# Surface stress above a periodic misfit array

**Question.** A low-misfit SiGe film contains parallel edge misfit lines with spacing $p$ = 200 nm at depth $h$. Their Burgers vector, of length $b$, lies in the interface and normal to the lines. Find the amplitude $A$ of the first harmonic of the surface stress, its limits and its crossovers.

**Premises.** Film and substrate form one isotropic, linear elastic half-space with shear modulus $G$ and Poisson ratio $\nu$, in plane strain. The lines have no core width. The surface is flat and traction-free. The coordinate $z$ points down from the surface, and $x$ runs normal to the lines. Tension is positive, and $b>0$ means that the lines stretch the film. $A$ is the absolute value of the coefficient of $\cos kx$ in $\sigma_{xx}(x,0)$, with $k=2\pi/p$.

## 1. Dimensional analysis

The quantities $A,G,\nu,b,p,h$ contain two independent dimensions, stress and length, so they form four dimensionless groups. Linearity in $b$ reduces the relation to

$$A=\frac{Gb}{p}\,\Phi\!\left(\frac hp,\nu\right).$$

## 2. Derivation of $\Phi$

The relative strain across the glide plane is $b\sum_n\delta(x-np)$. Its first harmonic has coefficient $2b/p$.

Take the Airy function $f(z)\cos kx$, so that $\sigma_{xx}=f''\cos kx$, $\sigma_{zz}=-k^2f\cos kx$ and $\sigma_{xz}=kf'\sin kx$. Compatibility requires $f''''-2k^2f''+k^4f=0$ away from $z=h$.

At $z=h$, continuous tractions make $f$ and $f'$ continuous. With $\varepsilon_{xx}=[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}]/(2G)$, the strain jump gives

$$f''(h^-)-f''(h^+)=S,\qquad S=\frac{4Gb}{(1-\nu)p}.$$

Since $\partial_x^2u_z=2\partial_x\varepsilon_{xz}-\partial_z\varepsilon_{xx}$, continuity of $u_z$ makes $f'''$ continuous.

The solution that decays with depth and satisfies $f(0)=f'(0)=0$ is

$$f=\frac{S}{4k}\left\{(z-h)e^{-k|z-h|}+\left[h-(1-2kh)z\right]e^{-k(z+h)}\right\}.$$

Two derivatives at $z=0$ give, with $q=kh=2\pi h/p$,

$$\boxed{A=S\,|1-q|\,e^{-q}=\frac{4Gb}{(1-\nu)p}\left|1-\frac{2\pi h}{p}\right|e^{-2\pi h/p}}$$

The coefficient itself is $S(1-q)e^{-q}$. It changes sign at $h=p/(2\pi)$.

## 3. Depth $h$ at fixed $p$

- **Shallow, $q\to0$:** $A=S\left(1-2q+\tfrac32q^2-\dots\right)$.
- **Deep, $q\to\infty$:** $A=S\,q\,e^{-q}(1-1/q)$. The exponential carries a factor $q$.
- **Near the zero:** $A\simeq S|q-1|/e$.
- **Second maximum:** the derivative of $(1-q)e^{-q}$ is $(q-2)e^{-q}$. Beyond the zero, $A$ therefore rises to $S/e^2$ at $h=p/\pi$ and then falls.

Define a crossover as the point where the leading relative correction reaches one half. The shallow regime then ends at $q=1/4$, or $h=p/(8\pi)$, and the deep regime begins at $q=2$, or $h=p/\pi$.

**The zero does not make the surface stress uniform.** The $n$th harmonic follows by replacing $k$ with $nk$, which gives $S(1-nq)e^{-nq}$. At $q=1$ the second harmonic has amplitude $S/e^2$. Moving away from $q=1$, the first two amplitudes become equal at $q$ = 0.758 and $q$ = 1.45; between these values the second is larger.

Which of the first two harmonics is larger at a given depth? Their amplitudes, divided by $S$, are plotted against $q$ at fixed $p$. The second exceeds the first only in a window around $q=1$, where the first vanishes; at greater depth the second dies out faster, while the first passes through its second maximum at $q=2$.

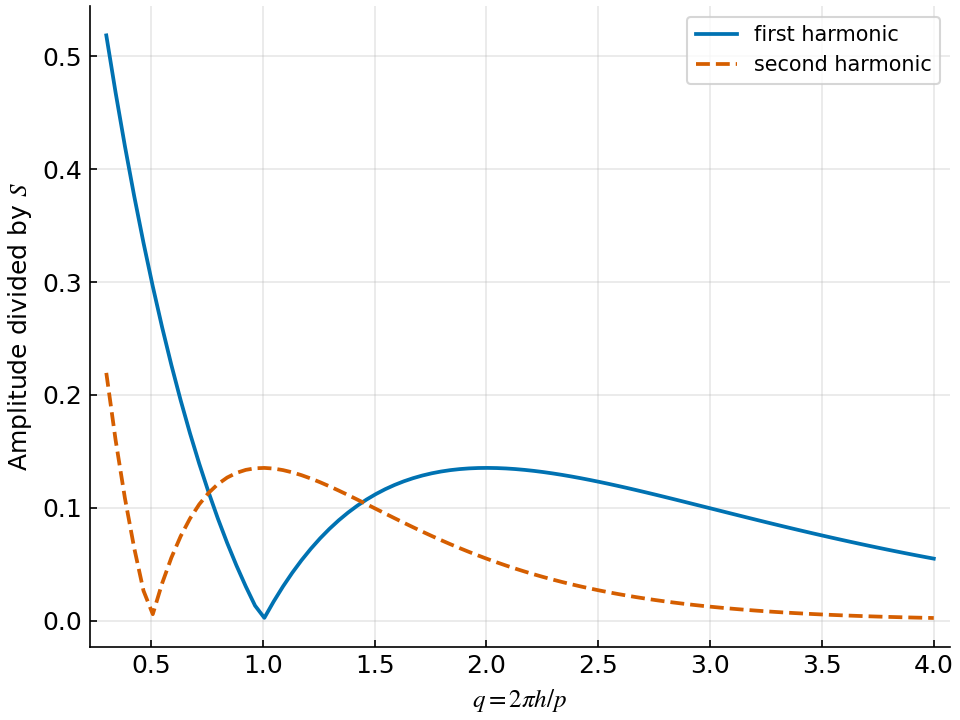

## 4. Spacing $p$ at fixed $h$

Here $S$ varies too:

$$A=\frac{2Gb}{\pi(1-\nu)h}\,q\,|1-q|\,e^{-q}.$$

- **Wide, $p\gg h$:** $A\simeq\dfrac{4Gb}{(1-\nu)p}\left(1-\dfrac{4\pi h}{p}\right)$.
- **Dense, $p\ll h$:** $A=\dfrac{8\pi Gbh}{(1-\nu)p^2}\,e^{-2\pi h/p}\left(1-\dfrac{p}{2\pi h}\right)$.

The maxima satisfy $q^2-3q+1=0$, so $p=\pi h(3\pm\sqrt5)$. The maximum at the smaller spacing is the higher one. Between them lies the zero at $p=2\pi h$.

## 5. Parameters $G$, $b$ and $\nu$

$A$ is proportional to $G$ and to $b$, with no correction or crossover under the premises. For small $\nu$, $A\propto1+\nu+\dots$. For $\nu=\tfrac12-\delta$ with small $\delta$, $A\propto2(1-2\delta+\dots)$. The position of the zero does not depend on $\nu$.

## 6. Numbers

Assumed model parameters are $G$ = 60 GPa, $\nu$ = 0.25 and $b$ = 0.2 nm. They give $S$ = 320 MPa.

| Feature | Depth (nm) |
|---|---|
| End of shallow regime, $p/(8\pi)$ | 7.96 |
| Zero of first harmonic, $p/(2\pi)$ | 31.8 |
| Second maximum and start of deep regime, $p/\pi$ | 63.7 |

| $h$ (nm) | $q$ | Coefficient $S(1-q)e^{-q}$ (MPa) |
|---|---|---|
| 5 | 0.157 | 231 |
| 20 | 0.628 | 63.5 |
| 50 | 1.57 | −38.0 |
| 100 | 3.14 | −29.6 |
| 200 | 6.28 | −3.16 |

At $h$ = 5 nm, the shallow form $S(1-2q)$ gives 219 MPa. At $h$ = 200 nm, the deep leading form $Sqe^{-q}$ gives an amplitude of 3.75 MPa. The second maximum is $S/e^2$ = 43.3 MPa.